You've taken the full depth of each curve as the step at the interface, and concluded that the interface attracts boron less strongly at higher doping. Your Poisson solver would then need a boron jump that changes with $N_S$, the boron concentration far away in the silicon. The plot says something else, and it's easiest to see by following one B⁻ ion from left to right and noting where it loses energy.

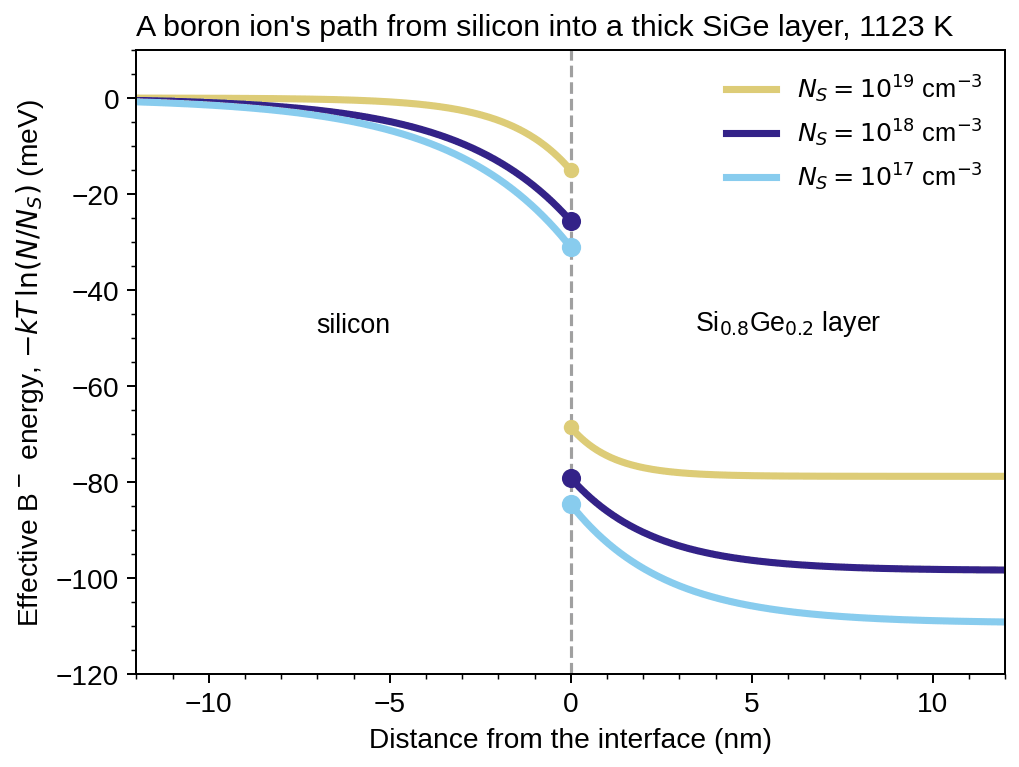

**Through the silicon.** Start on the light blue curve. By the time the ion reaches the dashed line it has already come down by about 31 meV, without meeting any germanium. This part is electrostatic. The valence band edge is higher in the layer, so holes move there from the nearby silicon, where electrons now outnumber the remaining holes. The layer side is positive, and a negative ion is drawn towards it.

**Across the plane.** Now measure the vertical gap between the two light blue dots. Do the same for dark blue and yellow. The pairs sit at different heights, but the gap is the same each time.

That gap is the interface step. The potential is continuous there, so the step contains only what changes in the ion's immediate surroundings. In this model there are three contributions:

- $-102$ meV, because a small boron atom relieves the compression of the strained layer;
- $+27$ meV, from unfavourable Ge neighbours;
- $+22$ meV, because only 80% of the sites are silicon sites that boron can take. This one is entropy, which is why the axis says "effective" energy.

Add them and compare with your gap. None of them depends on doping as long as boron is dilute.

**Into the layer.** The ion then drifts down the rest of the space charge, from about −85 to −109 meV. With the part in silicon, the electrostatic descent is about 55 meV. (Individual hops go both ways, of course, over migration barriers that aren't drawn. At equilibrium, drift down the slope is balanced by diffusion back.)

**The same trip at $10^{19}$ cm⁻³.** On the yellow curve the ion loses about 15 meV before the plane and 10 meV after it, so 25 meV instead of 55. This is the whole doping effect. Boron entering the layer brings negative charge, which lowers the potential that attracted it. At $10^{17}$ cm⁻³ there are too few ions to matter beside the thermally generated carriers; at $10^{19}$ they dominate the charge balance. The yellow curve also flattens within a shorter distance, because more mobile charge screens more tightly.

**What this does to your solver.** The yellow plateau at −79 meV corresponds, with $kT = 97$ meV, to a concentration ratio

$$
\frac{N_\text{layer}}{N_S} = e^{79/97} \approx 2.3 .
$$

If you impose that ratio at the plane, Poisson's equation adds an electrostatic descent that you've already included. Were that descent still 25 meV, you'd end up at $e^{(79+25)/97} \approx 2.9$. The solver actually settles at about 2.6, since the extra boron weakens the field further. That makes the mistake hard to spot: the feedback hides part of the double counting, and the result looks plausible.

So:

- **If your mesh resolves the space charge**, impose $e^{g/kT}$, where $g$ is the gap you measured between the dots, as a positive energy. Use the same value for all three dopings, and let Poisson's equation do the rest.
- **If your solver assumes neutrality on each side**, impose the full plateau ratio, which does depend on doping. This needs regions much wider than the curved parts of the plot, and diffusion slow enough for the space charge to stay in equilibrium.

One caution before you copy $g$ into your code. An interface dipole would shift energy between the step and the electrostatic part while leaving the plateaus where they are. Take the ion energy and the valence band offset from the same potential alignment, or the two halves of your model won't belong together. The input parameters here are rough too, so trust "enrichment by a factor of a few" rather than the second digit.